Dear colleague,

Your comparison of Au(210) with Au(111) can be settled, within a nearest-neighbour bond model, by counting the bonds that a cut severs. The count gives one formula for every face of a face-centred cubic (fcc) crystal, and the two faces you chose turn out to be its two extremes.

The premises are these. First, the atoms sit on an fcc lattice with cubic lattice constant $a$, and they stay on their sites when the crystal is cut, so there is neither relaxation nor reconstruction. Second, each pair of nearest neighbours contributes $-\varepsilon$ to the energy, with $\varepsilon>0$, and nothing else contributes. The value of $\varepsilon$ is the same at a surface as in the bulk. Third, the surface energy $\gamma$ is the static energy needed to make a surface, per unit of its area, without vibrational energy or entropy. Areas are measured in the plane of the cut.

The bond energy follows from the cohesive energy $E_{\mathrm{coh}}$, which I take as positive and per atom: it is the energy needed to separate the bulk crystal into isolated atoms. Each atom has 12 nearest neighbours and each bond is shared by two atoms, so there are 6 bonds per atom and
\begin{equation}
E_{\mathrm{coh}}=6\varepsilon ,\qquad \varepsilon=\frac{E_{\mathrm{coh}}}{6}.
\label{eq:eps}
\end{equation}

Next I fix the face. Let $h,k,l$ be its Miller indices in the cubic axes, integers without a common factor. The symmetry operations of the cubic lattice include every permutation of the axes and every change of sign, and these leave the bond energy unchanged. It is therefore enough to treat
\begin{equation}
h\ge k\ge l\ge 0,\qquad h>0 .
\label{eq:order}
\end{equation}
With $N=\sqrt{h^2+k^2+l^2}$, the unit normal is $\mathbf n=(h,k,l)/N$.

To count bonds without ambiguity I need the layers of atoms parallel to the face. The lattice sites are
\begin{equation}
\mathbf r=\frac a2(p,q,s),\qquad p+q+s\ \text{even},
\label{eq:sites}
\end{equation}
with integers $p,q,s$. The height of a site along the normal is
\begin{equation}
\mathbf n\cdot\mathbf r=\frac{a}{2N}\,M,\qquad M=hp+kq+ls .
\label{eq:height}
\end{equation}
Which integers $M$ occur? The 12 bond vectors are $\frac a2(\pm1,\pm1,0)$ and the vectors obtained from these by permuting the components. They generate the whole lattice, because
\begin{equation}
(p,q,s)=p\,(1,0,1)+q\,(0,1,1)+\frac{s-p-q}{2}\,\bigl[(1,0,1)-(1,0,-1)\bigr],
\end{equation}
and $s-p-q$ is even whenever $p+q+s$ is. Hence $M$ runs over all integer combinations of $h\pm k$, $h\pm l$ and $k\pm l$, which are the multiples of their greatest common divisor $g$. This $g$ divides the sums $2h$, $2k$ and $2l$. Since $h,k,l$ have no common factor, $g$ is 1 or 2. It is 2 when $h,k,l$ are all odd, and 1 when their parities are mixed. The layers are thus equally spaced, at a distance
\begin{equation}
d=\frac{g\,a}{2N}.
\label{eq:d}
\end{equation}

Each layer is a two-dimensional lattice. Indeed $a(k,-h,0)$ and $a(l,0,-h)$ are lattice vectors perpendicular to $\mathbf n$, and they are independent because their cross product is $a^2h(h,k,l)\neq0$. Any layer is carried into any other by a lattice translation, so all layers have the same area $\sigma$ per atom. The cubic cell of volume $a^3$ holds 4 atoms, and one atom occupies the volume $\sigma d$. Therefore
\begin{equation}
\sigma d=\frac{a^3}{4},\qquad \sigma=\frac{N a^2}{2g}.
\label{eq:sigma}
\end{equation}

Now cut the crystal midway between two adjacent layers. From each opposite pair of bond vectors $\pm\mathbf u$ take the one that points upward, with $\mathbf n\cdot\mathbf u>0$. Pairs with $\mathbf n\cdot\mathbf u=0$ lie within a layer and are not cut. An upward bond climbs
\begin{equation}
m_{\mathbf u}=\frac{\mathbf n\cdot\mathbf u}{d}
\label{eq:m}
\end{equation}
layers, and this is a whole number because both its ends are lattice sites. The bond crosses the cut when its lower end lies in one of the $m_{\mathbf u}$ layers directly beneath. Each of those layers supplies one atom per area $\sigma$. The number of severed bonds of this type per unit area is therefore
\begin{equation}
\frac{m_{\mathbf u}}{\sigma}=\frac{\mathbf n\cdot\mathbf u}{\sigma d}=\frac{4}{a^3}\,\mathbf n\cdot\mathbf u .
\label{eq:cross}
\end{equation}
The spacing has dropped out, and with it the distinction between odd and mixed indices. The result is also the same whichever gap between layers is chosen.

It remains to sum over the upward bonds. The order (\ref{eq:order}) makes all of $h\pm k$, $h\pm l$ and $k\pm l$ non-negative, so six representatives of the bond pairs can be written down at once:
\begin{equation}
\frac a2(1,\pm1,0),\qquad \frac a2(1,0,\pm1),\qquad \frac a2(0,1,\pm1).
\label{eq:six}
\end{equation}
If one of them happens to lie within a layer, it adds zero to the sum and does no harm. Their projections add up to
\begin{equation}
\sum_{\mathbf u}\mathbf n\cdot\mathbf u
=\frac{a}{2N}\bigl[(h+k)+(h-k)+(h+l)+(h-l)+(k+l)+(k-l)\bigr]
=\frac{a(2h+k)}{N}.
\label{eq:sum}
\end{equation}
The index $l$ cancels from the bracket and survives in $N$ alone. Multiplication by $4/a^3$ gives the number of severed bonds per unit area of the cut,
\begin{equation}
B=\frac{4(2h+k)}{a^2N}.
\label{eq:B}
\end{equation}

The cut costs $\varepsilon B$ per unit area and creates two surfaces. Each severed bond leaves one missing neighbour on either side, so the two surfaces carry equal shares, and $\gamma=\varepsilon B/2$. This is the result:
\begin{equation}
\gamma(hkl)=\frac{2\varepsilon}{a^2}\,\frac{2h+k}{\sqrt{h^2+k^2+l^2}}
=\frac{E_{\mathrm{coh}}}{3a^2}\,\frac{2h+k}{\sqrt{h^2+k^2+l^2}},
\qquad h\ge k\ge l\ge0 .
\label{eq:gamma}
\end{equation}

For the close-packed face it gives
\begin{equation}
\gamma(111)=\frac{2\sqrt3\,\varepsilon}{a^2}=\frac{E_{\mathrm{coh}}}{\sqrt3\,a^2}.
\label{eq:g111}
\end{equation}
The table lists four faces. The number of severed bonds per surface cell of area $\sigma$ is $b=B\sigma=2(2h+k)/g$.

\begin{center}
\begin{tabular}{cccccc}
face & $g$ & $\sigma/a^2$ & $b$ & $\gamma a^2/\varepsilon$ & $\gamma/\gamma(111)$\\
\hline
(111) & 2 & $\sqrt3/4$ & 3 & $2\sqrt3$ & 1\\
(100) & 1 & $1/2$ & 4 & 4 & 1.155\\
(110) & 1 & $\sqrt2/2$ & 6 & $3\sqrt2$ & 1.225\\
(210) & 1 & $\sqrt5/2$ & 10 & $2\sqrt5$ & 1.291
\end{tabular}
\end{center}

A table of four faces cannot show that (111) and (210) are the extremes among all faces. Two algebraic identities do. For the lower bound, expand and collect:
\begin{equation}
(2h+k)^2-3N^2=h^2+4hk-2k^2-3l^2=(h-k)(h+5k)+3(k^2-l^2).
\label{eq:lower}
\end{equation}
Under the order (\ref{eq:order}) both terms on the right are non-negative, hence $(2h+k)/N\ge\sqrt3$. Equality requires both terms to vanish. Since $h+5k>0$, the first then gives $h=k$, and the second gives $k=l$. The minimum is therefore (111), together with its symmetry equivalents.

For the upper bound, the same procedure gives
\begin{equation}
5N^2-(2h+k)^2=h^2-4hk+4k^2+5l^2=(h-2k)^2+5l^2 .
\label{eq:upper}
\end{equation}
The right side is a sum of squares, so $(2h+k)/N\le\sqrt5$. Equality requires $h=2k$ and $l=0$, which is the face (210), and this face satisfies the assumed order. Every fcc face thus obeys
\begin{equation}
\gamma(111)\le\gamma(hkl)\le\gamma(210)=\sqrt{\frac53}\;\gamma(111).
\label{eq:bounds}
\end{equation}

If you prefer to think in tilt angles, tip the surface from (100) towards (110), so that $l=0$ and $k/h=\tan\theta$. With $h/N=\cos\theta$ and $k/N=\sin\theta$, equation (\ref{eq:gamma}) becomes
\begin{equation}
\gamma(\theta)=\frac{2\varepsilon}{a^2}\,(2\cos\theta+\sin\theta),\qquad 0\le\theta\le\frac{\pi}{4}.
\label{eq:theta}
\end{equation}
Its derivative is proportional to $-2\sin\theta+\cos\theta$, which is positive at first and changes sign at $\tan\theta=1/2$. The energy therefore rises from (100), peaks at (210), which is tilted by 26.6 degrees, and falls again towards (110).

The plot below shows $\gamma(hkl)/\gamma(111)$ against $k/h$ for the two limiting cases $l=0$ and $l=k$. At a given $k/h$ all other faces lie between the two curves, because $l$ enters only through $N$. The upper curve peaks at (210), and the lower one falls to its minimum at (111), where $k/h=1$.

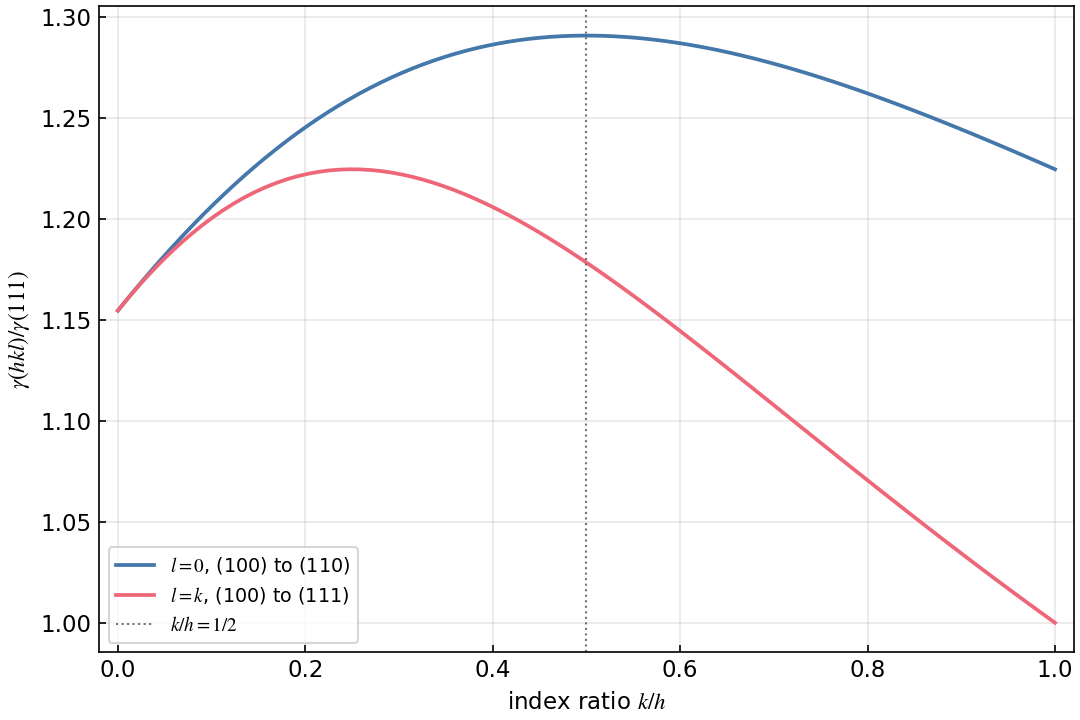

The layers show where the energy of (210) resides, and they provide a second count that does not use (\ref{eq:sum}). Here $g=1$, and by (\ref{eq:height}) the six upward bonds in (\ref{eq:six}) climb 3, 1, 2, 2, 1 and 1 layers. An atom in the top layer loses all six. An atom in the second layer loses those that climb at least two layers, which are three. An atom in the third layer loses the one that climbs three. The atoms of the first three layers thus keep 6, 9 and 11 neighbours, and deeper ones keep all 12. The missing neighbours number $6+3+1=10$ per surface cell, as in the table. On (111) three bonds climb one layer each and the other three lie within the layer, so the top atoms keep 9 neighbours and all deeper ones keep 12.

The same picture works for a slab of $L$ layers with two free surfaces, provided that $L$ is at least the largest $m_{\mathbf u}$. Per surface cell it contains $L-m_{\mathbf u}$ bonds of each type, where the bulk would provide $L$. The excess energy of the slab is $\varepsilon\sum_{\mathbf u} m_{\mathbf u}=\varepsilon b$ for an area $2\sigma$, hence
\begin{equation}
\gamma=\frac{\varepsilon b}{2\sigma}.
\label{eq:slab}
\end{equation}
With $b=10$ and $\sigma=\sqrt5\,a^2/2$ this is $2\sqrt5\,\varepsilon/a^2$ for (210), and with $b=3$ and $\sigma=\sqrt3\,a^2/4$ it is $2\sqrt3\,\varepsilon/a^2$ for (111), in agreement with (\ref{eq:gamma}).

Since (210) has the highest energy per area and (111) the lowest, you may ask whether a (210) surface gains energy by breaking up into facets of the $\{111\}$ family. In this model it does not. Let facets with areas $A_i$ and outward unit normals $\mathbf n_i$ replace a flat (210) area $A$ with the same rim, and leave the energy of the edges between facets out of the sum. Because the rim is unchanged, the vector areas agree:
\begin{equation}
\sum_i A_i\mathbf n_i=\frac{A}{\sqrt5}\,(2,1,0).
\label{eq:vector}
\end{equation}
The first component of any $\{111\}$ normal is at most $1/\sqrt3$. The first component of (\ref{eq:vector}) therefore requires $\sum_iA_i\ge 2\sqrt3\,A/\sqrt5$, and the energies compare as
\begin{equation}
\frac{\gamma(111)\sum_iA_i}{\gamma(210)\,A}\;\ge\;\sqrt{\frac35}\;\frac{2\sqrt3}{\sqrt5}=\frac65 .
\label{eq:facet}
\end{equation}
The additional area outweighs the lower energy per area.

Now the numbers for your pair of faces. Gold is listed as fcc (D. N. Blaschke), so the formula applies to its lattice once the bond premises are adopted. The ratio needs no further data:
\begin{equation}
\frac{\gamma(210)}{\gamma(111)}=\sqrt{\frac53}=1.291.
\end{equation}
For energies in absolute units I use a model fcc metal in place of gold, with an assumed cohesive energy $E_{\mathrm{coh}}=4$ eV per atom and an assumed lattice constant $a=4$ \AA. By (\ref{eq:eps}) its bond energy is $\varepsilon=0.667$ eV, and equation (\ref{eq:gamma}) gives
\begin{equation}
\gamma(111)=2.31\ \mathrm{J\,m^{-2}},\qquad
\gamma(210)=2.99\ \mathrm{J\,m^{-2}} .
\end{equation}
In the model, a flat (210) surface thus costs 0.673 J\,m$^{-2}$ more than a (111) surface of equal area. Per surface cell the energies are $\gamma\sigma=3\varepsilon/2=1.00$ eV for (111) and $5\varepsilon=3.33$ eV for (210). Their ratio of $10/3$ is larger than the ratio of the surface energies because the (210) cell is also larger, by the factor $2\sqrt5/\sqrt3=2.58$.